\section*{Size distribution of pad--wafer contact spots: inference from contact images}

\subsection*{Statement}

A pad conditioned with coarse diamonds presses against a silicon wafer during stock removal. The model has these premises.
\begin{itemize}
\item The wafer is flat. The pad summits are spherical with one common radius $R$, and they deform independently in frictionless, non-adhesive Hertz contact. Each touching summit makes one separate spot.
\item Summit heights $z>0$ above a pad reference plane have the density $s^{-1}e^{-z/s}$. The wafer lies at a separation $d\ge 0$ from that plane.
\item Summits are scattered as a Poisson process with $\eta$ summits per nominal area, and their heights are independent.
\item The reduced modulus $E^*$ is defined by $1/E^*=(1-\nu_p^2)/E_p+(1-\nu_w^2)/E_w$, with Young's moduli $E$ and Poisson ratios $\nu$ of pad and wafer.
\end{itemize}
The spot area $a$ and the spot force $F$ then have the survival probabilities
\begin{equation}
P(>a)=e^{-a/A},\qquad A=\pi R s,
\label{eq:area}
\end{equation}
\begin{equation}
P(>F)=\exp\!\left[-\left(\frac{F}{F_s}\right)^{2/3}\right],\qquad F_s=\frac43E^*R^{1/2}s^{3/2}.
\label{eq:force}
\end{equation}
Neither law contains the nominal pressure $p$. The number of spots per nominal area is proportional to it:
\begin{equation}
N=\frac{p}{\bar F},\qquad \bar F=\frac{3\sqrt\pi}{4}F_s=\sqrt\pi\,E^*R^{1/2}s^{3/2}.
\label{eq:number}
\end{equation}

\textbf{Inversion.} Two separate fields, each of nominal area $S$, are imaged at pressures $p_1$ and $p_2$. Spots larger than a threshold $a_0$ are resolved. Their numbers are $m_1,m_2$ and their mean areas $\bar a_1,\bar a_2$. With $m=m_1+m_2$, and with the same letters for parameters and their estimates,
\begin{equation}
A=\frac{m_1\bar a_1+m_2\bar a_2}{m}-a_0,\qquad t=\frac{a_0}{A},\qquad
\bar F=\frac{(p_1+p_2)S}{m\,e^{t}},
\label{eq:est}
\end{equation}
\begin{equation}
s=\frac{\bar F}{E^*\sqrt A},\qquad R=\frac{E^*A^{3/2}}{\pi\bar F}.
\label{eq:inv}
\end{equation}

\textbf{Errors.} Let $u_p$ be the relative standard error of the pressure scale, common to both loads, and $u_E$ that of $E^*$. If these two errors are independent of each other and of the sampling, then to first order
\begin{equation}
u_s^2=u_p^2+u_E^2+\frac{1+(t-\frac12)^2}{m},\qquad
u_R^2=u_p^2+u_E^2+\frac{1+(\frac32-t)^2}{m}.
\label{eq:err}
\end{equation}

\subsection*{Problem}

The following readings are made up for this exercise and rounded as data are. Find $s$, $R$ and $F_s$ with their standard errors.

\begin{center}
\begin{tabular}{lcc}
\hline
 & field 1 & field 2\\
\hline
nominal pressure (kPa) & 20 & 40\\
resolved spots & 256 & 489\\
mean area of resolved spots ($\mu$m$^2$) & 552 & 583\\
\hline
\end{tabular}
\end{center}

Each field measures 100 mm$^2$, and the threshold is 100 $\mu$m$^2$; both are taken as free of error. A separate indentation reading gives $E^*=$ 100 MPa with $u_E=$ 5 \%. The pressure scale has $u_p=$ 2 \%. Mean areas are rounded to steps of 1 $\mu$m$^2$.

\subsection*{Proof of the distributions}

A summit touches the wafer if $z>d$, and its compression is $\delta=z-d$. Among touching summits,
\begin{equation}
P(>\delta)=\frac{e^{-(d+\delta)/s}}{e^{-d/s}}=e^{-\delta/s}.
\label{eq:delta}
\end{equation}
The separation cancels, and with it the load. Hertz contact gives
\begin{equation}
a=\pi R\delta,\qquad F=\frac43E^*R^{1/2}\delta^{3/2}.
\label{eq:hertz}
\end{equation}
Both increase with $\delta$, so their survival probabilities follow by inserting $\delta=a/(\pi R)$ and $\delta=s(F/F_s)^{2/3}$ into \eqref{eq:delta}. This proves \eqref{eq:area} and \eqref{eq:force}. The mean force is
\begin{equation}
\bar F=\int_0^\infty\frac43E^*R^{1/2}\delta^{3/2}\,\frac{e^{-\delta/s}}{s}\,d\delta
=F_s\,\Gamma\!\left(\tfrac52\right)=\frac{3\sqrt\pi}{4}F_s .
\end{equation}
The density of spots is $N=\eta e^{-d/s}$. The separation is set by the whole pad, where force balance requires $p=N\bar F$. This proves \eqref{eq:number}. The premise $d\ge0$ means $p\le\eta\bar F$.

\subsection*{Proof of the inversion}

By \eqref{eq:area}, a spot is resolved with probability $e^{-t}$, and the excess $a-a_0$ of a resolved spot again has the survival probability $e^{-(a-a_0)/A}$. Its mean is therefore $A$ at either load, so the two samples may be pooled. Equating the observed mean excess to $A$ gives the first part of \eqref{eq:est}. The expected total count is
\begin{equation}
\langle m\rangle=\frac{(p_1+p_2)S}{\bar F}\,e^{-t}.
\label{eq:count}
\end{equation}
Equating it to $m$ gives $\bar F$. Inserting $R=A/(\pi s)$ into \eqref{eq:number} yields
\begin{equation}
\bar F=\sqrt\pi\,E^*\sqrt{\frac{A}{\pi s}}\;s^{3/2}=E^*s\sqrt A .
\end{equation}
Solving for $s$, and then using $R=A/(\pi s)$, proves \eqref{eq:inv}.

\subsection*{Proof of the error formulas}

The count $m$ is a Poisson variable, so its relative variance is estimated by $1/m$. The excess area has variance $A^2$, so the estimate of $A$ from $m$ spots has relative variance $1/m$. For every given $m$ the mean excess has expectation $A$; hence the errors of $m$ and $A$ are uncorrelated. Since $\delta t=-t\,\delta\ln A$, equations \eqref{eq:est} and \eqref{eq:inv} give
\begin{align}
\delta\ln\bar F&=\delta\ln p-\delta\ln m+t\,\delta\ln A,\\
\delta\ln s&=\delta\ln p-\delta\ln E^*-\delta\ln m+\left(t-\tfrac12\right)\delta\ln A,\\
\delta\ln R&=-\delta\ln p+\delta\ln E^*+\delta\ln m+\left(\tfrac32-t\right)\delta\ln A.
\end{align}
Adding the variances of the independent or uncorrelated terms proves \eqref{eq:err}. The first line gives the relative error of $\bar F$, which is also that of $F_s$:
\begin{equation}
u_F^2=u_p^2+\frac{1+t^2}{m}.
\end{equation}
The sum of the last two lines is $\delta\ln(Rs)=\delta\ln A$. Errors of pressure, modulus and count thus shift $s$ and $R$ in opposite directions and cancel in their product.

\subsection*{Solution}

\textbf{Consistency of the loads.} Taken separately, the fields give $A=$ 452 and 483 $\mu$m$^2$. The difference is 31 $\mu$m$^2$ with a standard error of 36 $\mu$m$^2$. The count ratio $m_2/m_1$ is 1.91 with a standard error of 0.15, while the pressure ratio is 2.0. Both deviations are smaller than one standard error, so the data are compatible with a load-independent size distribution and a spot number proportional to pressure.

\textbf{Pooled data.} Equation \eqref{eq:est} gives $A=$ 472 $\mu$m$^2$, $t=$ 0.212 and $\bar F=$ 6.52 mN. Rounding of the mean areas shifts $A$ by at most 0.5 $\mu$m$^2$, less than a tenth of its standard error of 17 $\mu$m$^2$.

\textbf{Parameters.} Equations \eqref{eq:inv} and \eqref{eq:err}, with $F_s=4\bar F/(3\sqrt\pi)$, give

\begin{center}
\begin{tabular}{lccc}
\hline
parameter & estimate & standard error & relative error (\%)\\
\hline
$s$ ($\mu$m) & 3.00 & 0.20 & 6.6\\
$R$ ($\mu$m) & 50.1 & 4.0 & 8.0\\
$F_s$ (mN) & 4.90 & 0.21 & 4.2\\
\hline
\end{tabular}
\end{center}

For $s$, the variance from pressure and modulus exceeds that from sampling; for $R$, the order is reversed. With the same calibrations, counting more spots cannot reduce either relative error below $\sqrt{u_p^2+u_E^2}=$ 5.4 \%. The error of $F_s$ does not contain $u_E$, because the spot force follows from pressure and count without the modulus.

How far can counting more spots improve the three estimates? The relative standard errors of $R$, $s$ and $F_s$ are plotted against the number $m$ of resolved spots, with $t=$ 0.212, $u_p=$ 2 \% and $u_E=$ 5 \% held fixed. The curves for $R$ and $s$ approach each other and level off at 5.4 \%, whereas the curve for $F_s$ falls towards the lower limit $u_p$.

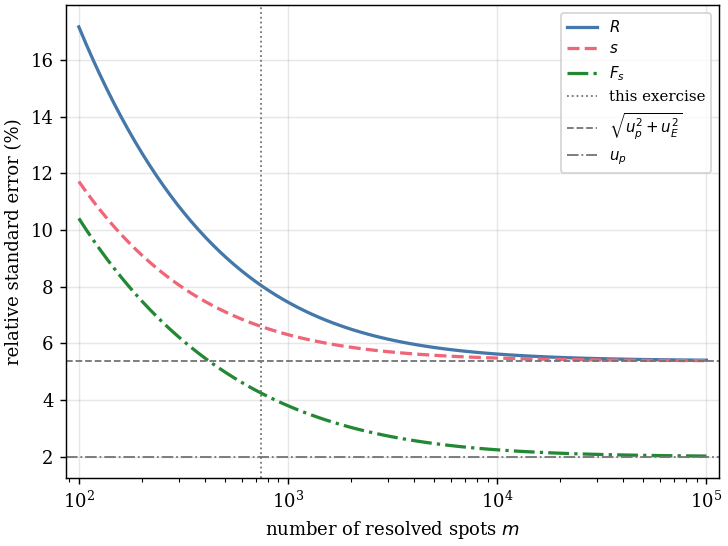

